# Reaction profile below a bombarded target surface: limits and scaling

A target sputtered in oxygen receives oxygen below its surface while the surface recedes towards the implanted layer. Metal and oxygen react during the ride from the implantation depth to the surface. Two dimensionless numbers decide how much metal arrives unreacted: the oxygen supply relative to stoichiometry, and the transit time relative to the reaction time.

## Model and conventions

The premises are:

- The state is steady and one-dimensional. In the frame of the surface, all target material moves towards the surface at speed $v$.
- A flux $j$ of ions (number per area and time) strikes the target. A fraction $f$ of them are $\mathrm{O_2^+}$ ions. Each of these leaves two oxygen atoms in a thin plane at depth $R_p$. The other ions are not retained.
- The distance $s$ is measured from this plane towards the surface, so $s=0$ is the plane and $s=R_p$ is the surface.
- Below the plane there is pure metal of number density $n_0$. The total metal density, free plus bound, stays $n_0$ above it.
- One metal atom binds $z$ oxygen atoms. Unreacted metal, of density $n_M$, is lost at the rate $k\,n_M n_R$ per volume, where $n_R$ is the density of unreacted oxygen.
- There is no diffusion and no other oxygen source. Atoms leave at the surface in the proportions in which they arrive there.

Oxygen conservation across the plane gives the starting density $N=2fj/v$. Above the plane,

$$v\frac{dn_M}{ds}=-k\,n_Mn_R,\qquad v\frac{dn_R}{ds}=-z\,k\,n_Mn_R .$$

Subtracting $z$ times the first equation from the second shows that $n_R-zn_M=N-zn_0$ is fixed. The logarithm of the ratio then has a constant slope:

$$\frac{d}{ds}\ln\frac{n_M}{n_R}=-\frac{k}{v}(n_R-zn_M)=-\frac{k}{v}(N-zn_0).$$

With $n_M=n_0$ and $n_R=N$ at $s=0$, integration gives

$$\boxed{\frac{n_M}{n_R}=\frac{n_0}{N}\exp\left[-\frac{k(N-zn_0)s}{v}\right]}$$

## Dimensional analysis

Count metal atoms and oxygen atoms as separate dimensions, besides length and time. This is allowed because the equations keep their form when either count is rescaled. The six quantities $s,v,n_0,N,k,z$ then involve four independent dimensions, and two groups remain:

$$a=\frac{N}{zn_0},\qquad x=\frac{k z n_0 s}{v}.$$

Here $a$ is the supply ratio: $a=1$ is the stoichiometric supply, $a<1$ is lean and $a>1$ is rich. The second group is the elapsed time $s/v$ in units of $1/(kzn_0)$.

Write $u=n_M/n_0$ and $w=n_R/(zn_0)$. The fixed difference is $w-u=a-1$, so

$$\frac{du}{dx}=-u(u+a-1),\qquad u(0)=1,$$

$$u(a,x)=\frac{a-1}{a\,e^{(a-1)x}-1},\qquad u(1,x)=\frac1{1+x}.$$

The second form is the limit $a\to1$ of the first. At equal $u$, a larger $a$ gives a steeper fall, so $u$ decreases with $a$ as well as with $x$ for $x>0$.

The surface value is $u_s=u(a,D)$ with $D=kzn_0R_p/v$. The reacted fraction of the metal at the surface is $1-u_s$.

### Eliminating the recession speed

Let $\eta$ be the number of metal atoms removed per incident ion, free or bound, at the steady surface. Metal conservation gives $v=j\eta/n_0$, hence

$$a=\frac{2f}{z\eta},\qquad D=\frac{kzn_0^2R_p}{j\eta}.$$

A low yield raises both groups. Their ratio does not contain the yield:

$$\beta=\frac Da=\frac{kz^2n_0^2R_p}{2fj}.$$

Thus $\beta$ labels the chemistry and the irradiation, while $a$ runs along a curve of changing yield.

## Limits in the reaction time

**Short time, $x\to0$.** Differentiating the equation for $u$ once more gives $u''=-(2u+a-1)u'$. At the plane, $u'=-a$ and $u''=a(a+1)$. Therefore

$$u=1-ax+\tfrac12a(a+1)x^2+O(x^3).$$

The leading loss is $ax=kNs/v$. It contains neither $z$ nor $n_0$ at fixed $N$, because the metal meets oxygen that is still undepleted.

**Long time, rich side, $a>1$.** With $q=e^{-(a-1)x}$ the solution is a geometric series:

$$u=\left(1-\frac1a\right)\frac{q}{1-q/a}=\left(1-\frac1a\right)q\left(1+\frac qa+\dots\right).$$

The metal disappears exponentially and the oxygen tends to the surplus $w=a-1$.

**Long time, lean side, $a<1$.** With $p=e^{-(1-a)x}$,

$$u=\frac{1-a}{1-ap}=(1-a)(1+ap+\dots).$$

The oxygen disappears exponentially and the metal fraction $1-a$ survives. More time or a faster reaction cannot lower it.

**Stoichiometric supply.** At $a=1$ the decay is algebraic, $u=1/(1+x)$. For $a=1+\delta$ the denominator of $u$ expands as $\delta(1+x)+\delta^2(x+x^2/2)+\dots$, so

$$u=\frac1{1+x}-\delta\,\frac{x(x+2)}{2(1+x)^2}+O(\delta^2).$$

For large $x$ the relative correction is $-\delta x/2$. The algebraic law therefore holds while $|a-1|x\ll1$.

## Limits in the oxygen supply

**Scarce oxygen, $a\to0$ at fixed $x$.** Expanding the lean form gives

$$u=1-a(1-e^{-x})+a^2e^{-x}(x+e^{-x}-1)+O(a^3).$$

The factor $1-e^{-x}$ is the fraction of the implanted oxygen that has reacted, to leading order.

**Abundant oxygen, $a\to\infty$ at fixed $y=ax=kNs/v$.** Here

$$u=\frac{1-1/a}{e^{y(1-1/a)}-1/a}
=e^{-y}\left[1+\frac{y-1+e^{-y}}a+O(a^{-2})\right].$$

The leading term is first-order decay in a constant oxygen density. The correction is positive for $y>0$, since oxygen is in fact consumed.

## What each parameter does

The table changes one parameter and holds the others in the list $k,R_p,n_0,j,f,\eta,z$ fixed.

| Parameter | Changes in the groups | Small value | Large value |
|---|---|---|---|
| $k$, $R_p$ | $D$ proportional to each | short time | long time |
| $n_0$ | $D\propto n_0^2$ | short time | long time |
| $j$ | $D\propto1/j$ | long time | short time |
| $f$ | $a\propto f$ | scarce oxygen | rich form once $f>z\eta/2$ (reachable if $\eta<2/z$, since $f\le1$) |
| $\eta$ | $a,D\propto1/\eta$ | low-yield law below | high-yield law below |
| $z$ | $a\propto1/z$, $D\propto z$ | abundant oxygen | $u_s\to1-a$ |

The flux entry deserves a second look. At fixed $f$ and $\eta$, a larger $j$ brings more oxygen per time but speeds up the recession by the same factor. The supply ratio is unchanged, and the reaction has less time.

For large $z$, the product $aD$ is fixed while $a\to0$. The lean form then gives $u_s=(1-a)[1+a\,e^{-(1-a)D}+\dots]$, in which the correction to $1-a$ is exponentially small in $1/a$.

**Low yield, $a\to\infty$ at fixed $\beta$.** The logarithm of the rich form, with $x=D=\beta a$, is

$$-\ln u_s=\beta a^2-\beta a+\frac1a+O(a^{-2}),\qquad
\beta a^2=\frac{2fkn_0^2R_p}{j\eta^2}.$$

Halving the yield multiplies the leading exponent by four: one factor of two comes from the supply and one from the time. The term $-\beta a$ is small relative to the leading exponent, but it must be kept in $u_s$ itself, where it is the growing factor $e^{\beta a}$.

**High yield, $a\to0$ at fixed $\beta$.** The short-time series gives

$$1-u_s=\beta a^2-\tfrac12\beta^2a^3+O(a^4).$$

The reacted fraction falls as $\eta^{-2}$, and its leading correction reduces it.

## Where the crossovers lie

### Along the depth

Three lengths organise the profile:

- $\ell_M=v/(kN)$, where $ax=1$: initial consumption length of the metal.
- $\ell_R=v/(kzn_0)$, where $x=1$: initial consumption length of the oxygen.
- $\ell_\infty=v/(k|N-zn_0|)$, where $|a-1|x=1$: exponential tail of the minority reactant.

The last length diverges at stoichiometric supply. Half of the metal has reacted at

$$x_{1/2}=\frac{\ln(2-1/a)}{a-1},$$

which follows from $u=1/2$. It exists for $a>1/2$, because a leaner supply cannot oxidise half of the metal. At $a=1$ its limit is $x_{1/2}=1$.

### Along the recession speed

Three speeds mark the corresponding surface crossovers:

$$v_*=\frac{2fj}{zn_0}\ (a=1),\quad v_D=kzn_0R_p\ (D=1),\quad v_K=\sqrt{2fjkR_p}\ (aD=1).$$

They satisfy $v_K^2=v_*v_D$ and $\beta=v_D/v_*$. The order of the speeds therefore depends on $\beta$ alone.

**Fast oxidation, $\beta\gg1$.** The order is $v_*<v_K<v_D$, and there are three regimes:

1. For $v\gg v_D$, $1-u_s\simeq(v_K/v)^2$: most of the oxygen reaches the surface unreacted.
2. For $v_*\ll v\ll v_D$, $1-u_s\simeq v_*/v$: nearly all oxygen reacts, and supply sets the result.
3. For $v<v_*$, outside the stoichiometric window, $u_s$ is exponentially small.

The first two regimes are joined by the scarce-oxygen result $1-u_s\simeq a(1-e^{-\beta a})$, which changes its power at $\beta a=1$, that is, at $v=v_D$. The window around $v_*$ has the width $|a-1|\sim1/\beta$.

The full reacted fraction $1-u_s$ is compared with the supply law $v_*/v$ and the short-time law $(v_K/v)^2$ as the recession speed varies at fixed $\beta$ = 100. Between $v_*$ and $v_D$ the full result first follows the supply law, then bends towards the steeper short-time law around $v_D$, where the two laws cross. Below $v_*$ it levels off at 1, while both power laws continue to rise.

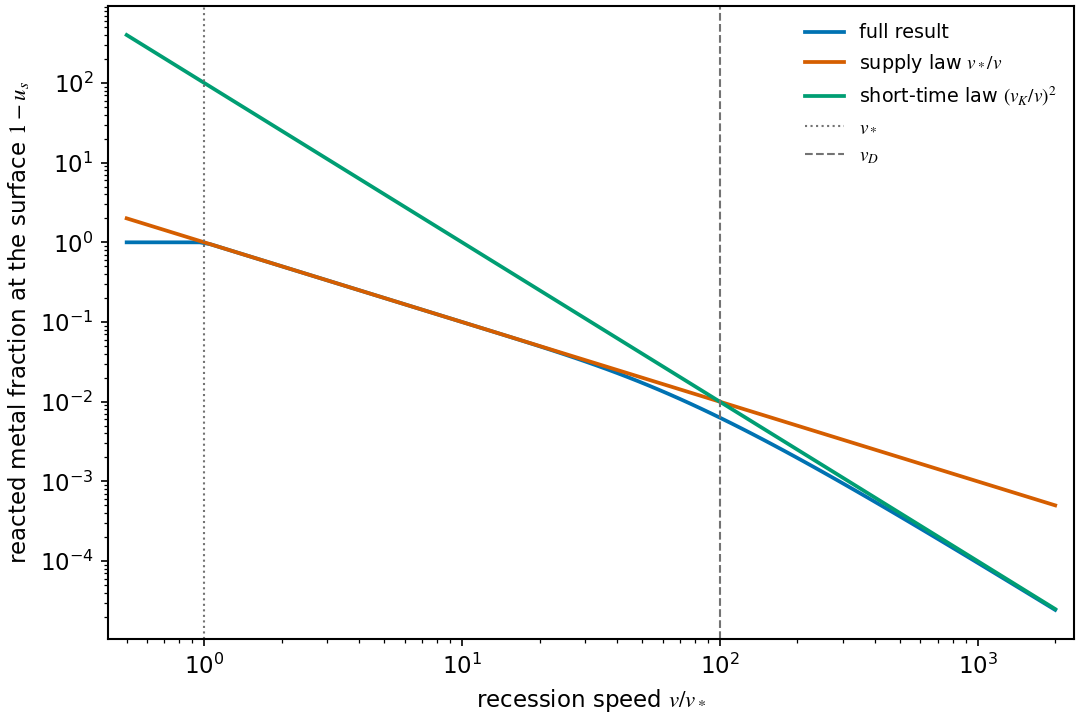

**Slow oxidation, $\beta\ll1$.** The order is reversed. With $K=\beta a^2=(v_K/v)^2$ held fixed, $a=\sqrt{K/\beta}$ is large, and the abundant-oxygen result becomes

$$u_s=e^{-K}\left[1+\sqrt{\frac\beta K}\,(K-1+e^{-K})+O(\beta)\right].$$

The transition now lies near $v_K$.

**Half-oxidised surface.** Setting $x_{1/2}=\beta a$ gives a relation that covers both cases:

$$\beta=\frac{\ln(2-1/a_{1/2})}{a_{1/2}(a_{1/2}-1)}.$$

For large $\beta$ the root approaches $1/2$. Putting $a=1/2$ in the slowly varying factors gives

$$a_{1/2}\simeq\tfrac12+\tfrac14e^{-\beta/4}.$$

For small $\beta$ the root is large. Expanding the logarithm to first order in $1/a_{1/2}$ gives

$$a_{1/2}\simeq\sqrt{\frac{\ln2}{\beta}}+\frac12-\frac1{4\ln2}.$$

The two cases meet at $\beta=1$, where $a_{1/2}=1$.

## Numbers for a model yttrium target

The example is a model metal target whose oxide has the composition $\mathrm{Y_2O_3}$, so $z=3/2$. The assumed parameters are $n_0$ = 3 × 10²² cm⁻³, $R_p$ = 5 nm, $k$ = 6 × 10⁻²⁴ cm³/s and $\eta$ = 0.1. The operating conditions are $j$ = 5 × 10¹⁵ cm⁻² s⁻¹ and $f$ = 0.1. All results below belong to this model.

The surface recedes at 0.167 nm/s, and material needs 30 s to travel from the plane to the surface. The groups are $a$ = 1.33, $D$ = 8.10 and $\beta$ = 6.08. In model terms, fast oxidation means $\beta>1$, and low yield means $\eta<2f/z$, equivalent to $a>1$. Both conditions hold.

The lengths are $\ell_M$ = 0.463 nm, $\ell_R$ = 0.617 nm and $\ell_\infty$ = 1.85 nm. Half of the metal has reacted 0.413 nm above the plane. At the surface the unreacted metal fraction is $u_s$ = 0.0177. The leading rich form gives 0.0168, and its first correction raises this to 0.0176.

Changing the oxygen fraction at the same assumed yield gives:

| $f$ | $a$ | $(a-1)D$ | $u_s=n_M/n_0$ | $w_s=n_R/(zn_0)$ |
|---|---|---|---|---|
| 0.02 | 0.267 | −5.94 | 0.734 | 5.15 × 10⁻⁴ |
| 0.05 | 0.667 | −2.70 | 0.349 | 0.0156 |
| 0.0750 | 1 | 0 | 0.110 | 0.110 |
| 0.1 | 1.33 | 2.70 | 0.0177 | 0.351 |
| 0.12 | 1.60 | 4.86 | 0.00292 | 0.603 |

The third row is the stoichiometric fraction $f_*=z\eta/2$. The condition $|a-1|D=1$ puts the half-width of its window at

$$\Delta f=\frac{f_*}{D}=\frac{j\eta^2}{2kn_0^2R_p},$$

which is 0.00926 here. The first two rows lie on the lean side, where $u_s$ stays close to $1-a$. The last two lie on the rich side, where the surplus oxygen reaches the surface unreacted.

The yield has a different leverage. At a second assumed yield of 0.3, with $f$ = 0.1 and all else unchanged, the groups fall to $a$ = 0.444 and $D$ = 2.70. The unreacted fraction rises to 0.617.

The crossover speeds at $f$ = 0.1 are $v_*$ = 0.222 nm/s, $v_K$ = 0.548 nm/s and $v_D$ = 1.35 nm/s. A half-oxidised surface requires $a_{1/2}$ = 0.563, compared with 0.555 from the large-$\beta$ formula. The corresponding speed is 0.395 nm/s, reached at a yield of 0.237. The model target runs below this yield, so more than half of its surface metal is oxidised.